STIFFNESS AND POISSON RATIO OF A WORN, BONDED PAD FROM TWO WAVELENGTHS

Beside "the problem"

A polishing pad has worn to a thickness h = 1 mm. Its lower face is bonded to a rigid platen. A frictionless normal pressure with a cosine part of amplitude p = 20 kPa acts on its upper face, first at wavelength λ₁ = 5 mm, then at λ₂ = 1 mm. The cosine parts of the surface displacement have amplitudes u₁ = 481 nm and u₂ = 186 nm. These readings are made for the exercise and rounded to the nearest nanometre.

The relative standard errors are 1 % for each displacement, rounding included, 1 % for the pressure scale shared by both readings, and 2 % for the thickness. They are independent, and the wavelengths are taken as exact. Find the shear modulus G and the Poisson ratio ν.

Premises: the pad is a homogeneous, isotropic, linear elastic layer in static plane strain with small strains. By linearity the mean pressure, which keeps the faces in contact, is treated separately and drops out.

Beside "the compliance is"

With q = 2π/λ, x = qh and c = 3 − 4ν, the ratio of inward displacement to pressure is

u/p = [(1 − ν)/(Gq)] F, F = N/D,
N = c sinh 2x − 2x,
D = c cosh 2x + 2x² + (c² + 1)/2.   (1)

The gap is the route from the bonded face to N and D. Measure z upward from the platen and put s = qz. Write the displacements as −U(s) sin qX along the surface coordinate X and W(s) cos qX along z. The equilibrium equations then have the solutions

U = A(c sinh s + s cosh s) + B s sinh s,
W = A s sinh s + B(s cosh s − c sinh s).

Both vanish at s = 0, so the bond is already built in. Two constants remain for two surface conditions. Zero shear stress at s = x requires U′ + W = 0, which is met by

A = k[½(c − 1) sinh x − x cosh x],
B = k[½(c + 1) cosh x + x sinh x],

with k an arbitrary length. Substitution gives W(x) = −k(1 − ν)N and a normal stress of amplitude −kGqD. Pressure is minus the normal stress and inward displacement is −W, so their ratio is (1), and k cancels.

Beside "the two limits"

For x → 0, N → 4(1 − 2ν)x and D → 8(1 − ν)². Hence u/p → h/M for ν < ½, where M = 2G(1 − ν)/(1 − 2ν) is the modulus for compression without lateral strain. For x → ∞, F → 1 and u/p → (1 − ν)/(Gq), the half-space value.

Beside "fit the modulus"

One reading cannot give two parameters: for any chosen ν, equation (1) supplies a G that reproduces it. The ratio of the readings removes both G and p:

F₁/F₂ = u₁λ₂/(u₂λ₁) = 0.5172.   (2)

Here F₁ and F₂ are F at x₁ = 1.26 and x₂ = 6.28. The right side is data and the left side depends on ν alone.

Beside "solve for ν"

Does (2) have one root? Differentiation gives ∂F/∂c = J/D², with

J = [2x² + (1 − c²)/2] sinh 2x + 2x(cosh 2x + c).

Let ν run from 0 to ½, so that c runs from 3 to 1. Since ∂J/∂c = 2x − c sinh 2x is negative there, J is smallest at c = 3 and largest at c = 1. N and D are positive and grow with c. The logarithmic slope ∂ln F/∂c = J/(ND) is therefore at least 0.0423 at x₁, its bound from c = 3, and at most 6.38 × 10⁻⁴ at x₂, its bound from c = 1. The first bound exceeds the second, so F₁/F₂ rises steadily with c and falls steadily with ν.

Its end values are 0.593 at ν = 0 and 0.349 at ν = ½. The measured ratio lies between them, so there is one root:

ν = 0.302.

The shorter-wave reading then gives

G = (1 − ν)F₂pλ₂/(2πu₂) = 11.9 MPa.   (3)

The two curves of G against ν cross only once, at ν = 0.302 and G = 11.9 MPa. Each curve shows the shear modulus that reproduces one of the two displacement readings for a chosen Poisson ratio, with p = 20 kPa and h = 1 mm held fixed.

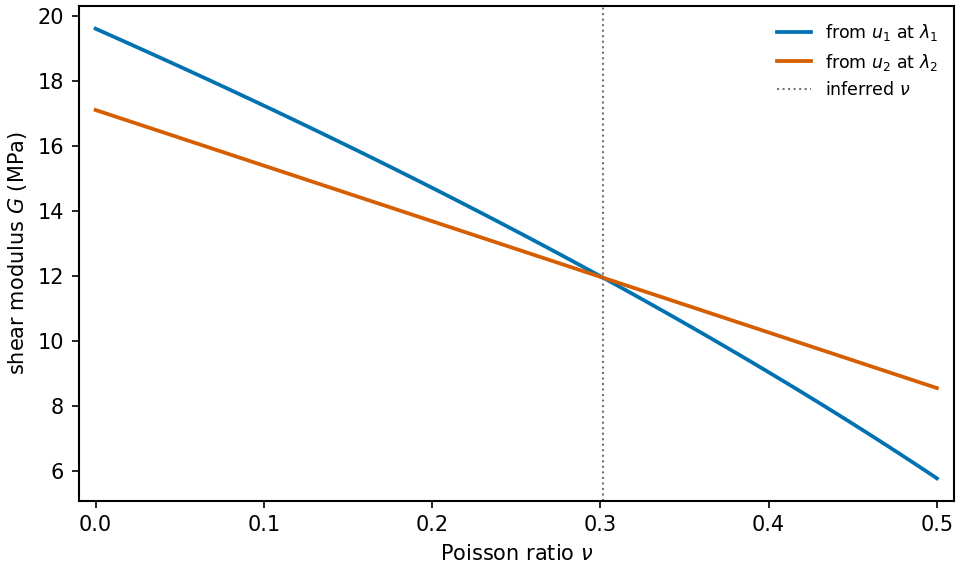

Beside "errors follow"

Let δ₁, δ₂, δp and η be the relative errors of u₁, u₂, p and h. Taking the logarithm of (2) and keeping first order gives

δν = (δ₁ − δ₂ − Hη)/a.   (4)

The coefficients, evaluated at the root, are

a = −4[J₁/(N₁D₁) − J₂/(N₂D₂)] = −0.939,
H = H₁ − H₂ = 0.931,
Hᵢ = xᵢ[2(c cosh 2xᵢ − 1)/Nᵢ − (2c sinh 2xᵢ + 4xᵢ)/Dᵢ].

The factor −4 is dc/dν, and Hᵢ is the logarithmic derivative of Fᵢ with respect to h. The pressure error is absent from (4) because both readings share one scale.

For the modulus, the logarithm of (3) gives

δG/G = δp − δ₂ + H₂η + [b − 1/(1 − ν)]δν, b = −4J₂/(N₂D₂).

The error δν is not independent of δ₂ and η, so (4) has to be inserted before any squares are added. With K = [b − 1/(1 − ν)]/a = 1.53,

δG/G = δp + Kδ₁ − (1 + K)δ₂ + (H₂ − KH)η.   (5)

Beside "add in quadrature"

Write e for the standard error of a displacement reading, eₚ for that of the pressure and eₕ for that of the thickness, all relative. Independence gives

σ(ν) = √(2e² + H²eₕ²)/|a| = 0.025,
σ(G)/G = √[eₚ² + K²e² + (1 + K)²e² + (H₂ − KH)²eₕ²] = 4.21 %.

In the variance of ν, the thickness term is larger than the two displacement terms together. A thickness entered too large raises the inferred ν and lowers the inferred G, because −H/a is positive and H₂ − KH is negative.

Beside "G is the stiffness"

The combination G/(1 − ν) is better determined than G. By (3) it equals F₂pλ₂/(2πu₂), so its error is (5) with K replaced by b/a = 8.4 × 10⁻⁴. The result is

G/(1 − ν) = 17.1 MPa, with a relative standard error of 1.41 %.

This is less than half the relative error of G. Errors in ν and G largely compensate in this combination.

Beside "use h/M for a thin pad"

With the inferred parameters, h/M would predict an amplitude of 475 nm at the longer wavelength, against the reading of 481 nm. This agreement does not place the load in the long-wave limit. From (1), the ratio of the full compliance to h/M is

2(1 − ν)²F/[(1 − 2ν)x].

At the same x₁ but an assumed Poisson ratio of 0.4, the ratio is 1.30. The near match thus depends on the value of ν.

Beside "answer"

ν = 0.302 ± 0.025 and G = 11.9 ± 0.50 MPa, each with one standard error. The two errors are correlated through (4) and (5), so a quantity that uses both parameters needs its error expressed in δ₁, δ₂, δp and η first.